# Appendix: Rotational sum rules and the width of a d band

## A.1 Premises and conventions

The object is the d band of fcc nickel in a contact layer, in one spin channel. The basis consists of five real, orthonormal d orbitals per atom, in the order $xy,\ yz,\ zx,\ x^2-y^2,\ 3z^2-r^2$, all referred to the same crystal axes. Orbitals on different atoms are taken as orthogonal. All five have the on-site energy $\varepsilon_d$, hopping joins nearest neighbours, and mixing with s and p states is left out.

The block $H(\mathbf R)$ collects the Hamiltonian matrix elements between the orbitals of an atom and those of its neighbour at $\mathbf R$. In the two-centre approximation the potential in these elements is symmetric under every rotation about the bond and every reflection in a plane containing it.

## A.2 The two sum rules

Take first a frame whose $z$ axis lies along the bond, and let the shells have angular momenta $l$ and $l'$. Rotation about the bond forbids coupling between different $m$. Reflection forbids coupling between $\cos m\varphi$ and $\sin m\varphi$. A rotation by $\pi/(2m)$ carries the cosine orbital into the sine orbital, so both have the same hopping. The block $\Lambda$ in this frame therefore contains $V_\sigma$ once and each of $V_\pi, V_\delta,\dots$ twice, up to $m=\min(l,l')$, and zeros elsewhere.

Returning to the crystal axes rotates the orbitals of both atoms by orthogonal matrices:

$$H(\mathbf R)=D_l\,\Lambda\,D_{l'}^{T}.$$

For $l=l'$ the two rotations are the same matrix, and the cyclic property of the trace gives

$$\operatorname{Tr}H(\mathbf R)=V_\sigma+2V_\pi+2V_\delta+\dots \tag{A1}$$

For any $l,l'$ the sum of the squared elements is $\operatorname{Tr}HH^T$, in which both rotations cancel:

$$\sum_{ab}H_{ab}(\mathbf R)^2=V_\sigma^2+2V_\pi^2+2V_\delta^2+\dots \tag{A2}$$

Neither right-hand side contains the bond direction. Rule (A1) needs equal shells, because a rectangular block has no trace; rule (A2) does not.

**One fcc bond written out.** For the bond along $[110]$ the d–d block is

$$H=\begin{pmatrix}
\tfrac{3V_\sigma+V_\delta}{4}&0&0&0&\tfrac{\sqrt3(V_\delta-V_\sigma)}{4}\\
0&\tfrac{V_\pi+V_\delta}{2}&\tfrac{V_\pi-V_\delta}{2}&0&0\\
0&\tfrac{V_\pi-V_\delta}{2}&\tfrac{V_\pi+V_\delta}{2}&0&0\\
0&0&0&V_\pi&0\\
\tfrac{\sqrt3(V_\delta-V_\sigma)}{4}&0&0&0&\tfrac{V_\sigma+3V_\delta}{4}
\end{pmatrix}.$$

The diagonal adds up to $V_\sigma+2V_\pi+2V_\delta$. In the sum of squares the products $V_\sigma V_\delta$ and $V_\pi V_\delta$ cancel, and $V_\sigma^2+2V_\pi^2+2V_\delta^2$ remains.

## A.3 From the blocks to the band

**Mean energy at fixed wave vector.** The Bloch matrix is $\varepsilon_d\mathbf 1+\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}H(\mathbf R)$. One fifth of its trace is the mean of the five band energies at $\mathbf k$. By (A1) this is

$$\bar E(\mathbf k)=\varepsilon_d+\frac{V_\sigma+2V_\pi+2V_\delta}{5}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}. \tag{A3}$$

**Second moment.** Let $\mu_2$ be the second moment, about $\varepsilon_d$, of the density of states on one atom, averaged over its five orbitals and normalised to one state. Inserting the complete basis between the two factors of $H-\varepsilon_d$ gives

$$\mu_2=\frac15\sum_a\langle a|(H-\varepsilon_d)^2|a\rangle=\frac15\sum_{\mathbf R}\operatorname{Tr}H(\mathbf R)H(\mathbf R)^T.$$

With $z$ neighbours at equal distance, (A2) turns this into

$$\mu_2=\frac z5\left(V_\sigma^2+2V_\pi^2+2V_\delta^2\right). \tag{A4}$$

The average over the five orbitals is needed. In the fcc shell each of $xy,yz,zx$ has the moment $3V_\sigma^2+4V_\pi^2+5V_\delta^2$, and each of the other two has $\tfrac32V_\sigma^2+6V_\pi^2+\tfrac92V_\delta^2$. Three times the first plus twice the second, divided by five, restores (A4) with $z=12$.

**Width.** A rectangular density of states of height $1/W$, centred at $\varepsilon_d$, has the second moment $W^2/12$. The rectangle with the moment (A4) therefore has the width

$$W=\sqrt{12\,\mu_2}. \tag{A5}$$

In what follows, "width" means this $W$.

## A.4 The reference state

The hoppings are assumed parameters of the model: $V_\sigma=-6v$, $V_\pi=4v$, $V_\delta=-v$, with $v$ = 0.08 eV. Their squares enter (A4) as $36+32+2=70$ in units of $v^2$. For $z=12$ the result is $\mu_2$ = 1.08 eV² and $W_0$ = 3.59 eV.

With these ratios $V_\sigma+2V_\pi+2V_\delta=0$. By (A3) the mean of the five bands then equals $\varepsilon_d$ at every wave vector.

For changes of bond length a further assumption is made: all three hoppings vary as $d^{-q}$ with the assumed exponent $q$ = 5. If the twelve bonds, originally of length $d_0$, acquire lengths $d_j$, equations (A2) and (A5) give

$$\frac{W}{W_0}=\left[\frac1{12}\sum_{j=1}^{12}\left(\frac{d_0}{d_j}\right)^{2q}\right]^{1/2}. \tag{A6}$$

The bonds may also turn, since (A2) removes their directions from the sum.

For a small homogeneous strain $\epsilon$, a bond along the unit vector $\mathbf n$ stretches by the fraction $\mathbf n\cdot\epsilon\,\mathbf n$. The twelve fcc directions satisfy $\sum_j n_\alpha n_\beta=4\delta_{\alpha\beta}$, so the mean stretch is $\operatorname{Tr}\epsilon/3$. To first order,

$$\frac{\delta W}{W_0}=-\frac q3\operatorname{Tr}\epsilon. \tag{A7}$$

## A.5 The question

Starting from the reference state, one condition is changed at a time: the stacking, the δ hopping, the number of neighbours, the pressure, the temperature, the in-plane strain, or a shear. In which direction does $W$ move, and by how much? The on-site energies stay equal to $\varepsilon_d$ throughout, and quantities not named in a change keep their reference values.

### Change 1: the stacking

*Reasoning.* Replacing the stacking ABC of close-packed planes by ABAB, at unchanged bond length, turns the three bonds to one adjacent plane by half a revolution about the plane normal. Each atom keeps twelve bonds of the same length. Rotated blocks have different elements but the same sum of squares, so the width should not respond.

*Calculation.* Equation (A4) contains $z$ and the three hoppings, none of which has changed. Hence $\delta W=0$.

### Change 2: the δ hopping is switched off

*Reasoning.* The moment is a sum of squares, so removing a term lowers it whatever the sign of the hopping. The δ term contributes 2 parts in 70, and the square root roughly halves a small fractional change. The width should fall by a little more than 1 part in 70. The mean energy (A3) is linear in $V_\delta$ and should respond differently: removing a negative hopping raises it at $\mathbf k=0$, where all phase factors are 1.

*Calculation.* The width is multiplied by $\sqrt{68/70}$. It falls by 1.44%, or 0.0517 eV. The mean energy at $\mathbf k=0$ rises by $\tfrac{24}{5}v$ = 0.384 eV, which exceeds the change in width.

Reversing the sign of $V_\delta$, instead of removing it, would leave $W$ unchanged and double this shift of the mean.

### Change 3: four neighbours are removed

*Reasoning.* An atom in an unrelaxed (001) surface lacks the four neighbours that would lie above it. Its local moment loses one third. The width goes as the square root, so it should lose less than one third. Because $\sqrt{1-x}<1-x/2$ for $0<x<1$, it should lose more than one sixth.

*Calculation.* With $z=8$ the local width is $W_0\sqrt{8/12}$ = 2.93 eV, a decrease of 18.4%.

*Reverse question.* By what common fraction must the eight remaining bonds shorten to restore $W_0$? The condition is $8(d_0/d)^{2q}=12$, so $d/d_0=(2/3)^{1/(2q)}$. The shortening is 3.97%. It is smaller than the loss of width because the hoppings vary with a high power of the distance.

### Change 4: hydrostatic pressure

*Reasoning.* Compression shortens all bonds equally and strengthens every hopping, so the band widens. The fractional widening should be $q$ times the fractional shortening.

*Calculation.* In linear elasticity a cubic crystal under pressure $P$ has $\operatorname{Tr}\epsilon=-P/B$ with $B=(C_{11}+2C_{12})/3$. The compiled room-temperature values for nickel are $C_{11}$ = 248.1 GPa and $C_{12}$ = 154.9 GPa (listed by D. N. Blaschke), which give $B$ = 186 GPa. Equation (A7) becomes

$$\frac{\delta W}{W_0}=\frac{qP}{3B}.$$

For $P$ = 1 GPa the width rises by 0.896%, or 32.2 meV.

### Change 5: heating

*Reasoning.* Free thermal expansion lengthens all bonds and weakens the hoppings, so the band narrows. The atoms are taken at their mean sites, and the expansion coefficient $\alpha$ is held constant over the temperature step.

*Calculation.* Here $\operatorname{Tr}\epsilon=3\alpha\,\Delta T$, and (A7) gives $\delta W/W_0=-q\alpha\,\Delta T$. The compiled coefficient for nickel is $\alpha$ = 13.4 ppm/K at 293 K (Kaye and Laby Online, NPL). A rise of 100 K lowers the width by 0.670%, or 24.1 meV.

*Combination.* Equating the sizes of changes 4 and 5 gives the pressure that cancels the heating, $P=3B\alpha\,\Delta T$ = 0.748 GPa. The exponent $q$ and the hoppings have dropped out. To first order, and with the room-temperature elastic constants kept, this pressure restores the original bond length.

### Change 6: a stretched (001) film

*Reasoning.* Let a (001) film be stretched by the same fraction $e$ along both in-plane cube axes, with its upper face free. The four in-plane bonds lengthen and lower the width. The film also thins, which acts on the other eight bonds and opposes the narrowing. By (A7) the sign is decided by the volume: if the stretched film gains volume, the band narrows.

*Calculation.* The normal stress on the free face vanishes, $C_{11}\epsilon_{zz}+2C_{12}e=0$, so $\epsilon_{zz}=-2(C_{12}/C_{11})e$. The trace is $2e(1-C_{12}/C_{11})$. It is positive for $e>0$ because $C_{12}<C_{11}$. Hence

$$\frac{\delta W}{W_0}=-\frac{2q}{3}\left(1-\frac{C_{12}}{C_{11}}\right)e.$$

For $e$ = 0.5% the thickness shrinks by 0.624%, and the width falls by 0.626%. Inserting the four in-plane and eight inclined bond lengths into (A6), without the first-order expansion, gives a fall of 0.610%. A film held at fixed thickness would have $\operatorname{Tr}\epsilon=2e$, and (A7) would give a fall of 1.67%. The free face thus reduces the first-order response by the factor $1-C_{12}/C_{11}$ = 0.376.

### Change 7: a shear

*Reasoning.* Let the deformation be $x\to x+sy$, $y\to y+sx$, $z\to z$. Its strain has no trace, so (A7) predicts no first-order response. Bonds along $[110]$ lengthen by the fraction $s$, and those along $[1\bar10]$ shorten by the same fraction. Since $d^{-2q}$ is a convex function of $d$, the shortened pair gains more than the lengthened pair loses. This pushes the width upward for either sign of $s$. The other eight bonds lengthen at order $s^2$ and oppose the rise, so the balance has to be calculated.

*Calculation.* Two bonds have the relative length $1+s$, two have $1-s$, and eight have $\sqrt{1+s^2/2}$. The sum in (A6) is

$$2(1+s)^{-2q}+2(1-s)^{-2q}+8\left(1+\tfrac{s^2}{2}\right)^{-q}=12+8q^2s^2+O(s^4).$$

The four bonds contribute $4q(2q+1)s^2$ and the eight contribute $-4qs^2$, so the rise prevails. The square root gives

$$\frac{\delta W}{W_0}=\frac{q^2s^2}{3}.$$

For $s$ = 1% the width rises by 0.0833%. Doubling $s$ multiplies this leading term by four, and reversing $s$ leaves it unchanged.

Change 7, the shear, is plotted together with the film of change 6 as the fractional change of width against the strain $s$ or $e$, for $q$ = 5 and the elastic constants of nickel. The shear curve is flat at zero strain and rises on both sides, whereas the film's width falls under stretching and rises under compression. The full film curve touches its first-order line at zero strain and lies above it on either side.

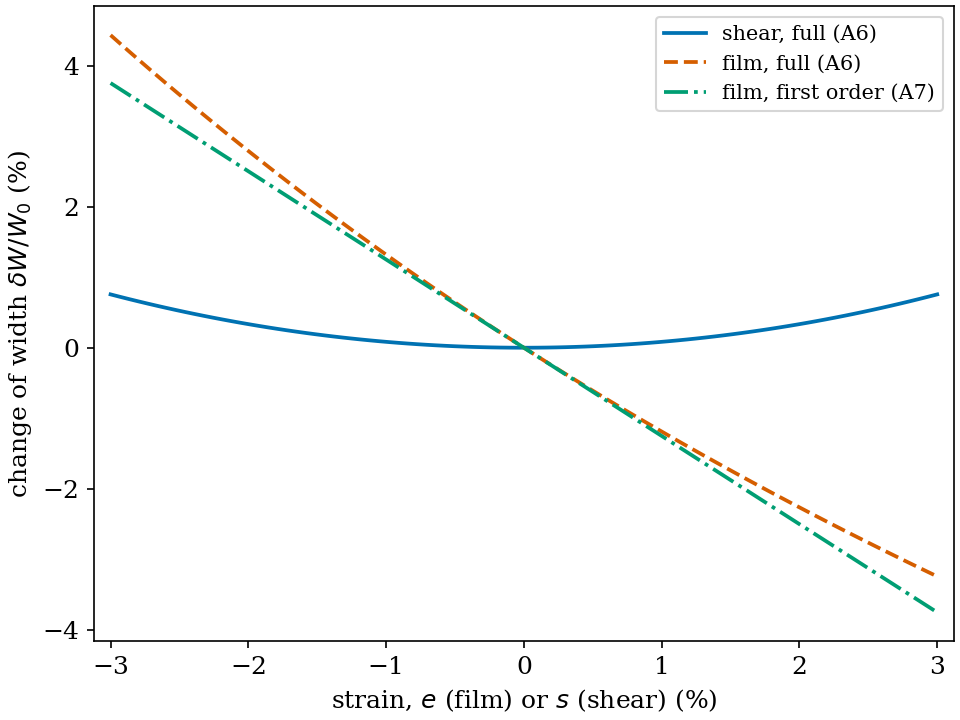

## A.6 Summary of the responses

| Change | What changes | Response of $W$ |
|---|---|---|
| ABC to ABAB stacking | bond directions | none |
| δ hopping removed | one squared term | −1.44% |
| (001) surface atom | $z=12\to8$ | −18.4% |
| pressure of 1 GPa | all bonds shorter | +0.896% |
| heating by 100 K | all bonds longer | −0.670% |
| film stretched by 0.5% | net volume gain | −0.626% |
| shear $s$ = 1% | bond lengths, at zero trace of the strain | +0.0833% |

The entries for pressure, heating and film strain are first-order results and scale with the assumed $q$; the shear entry scales with $q^2$. None of these four fractional responses depends on the assumed hoppings. The surface entry follows from the neighbour count, and the δ entry from the assumed hopping ratios.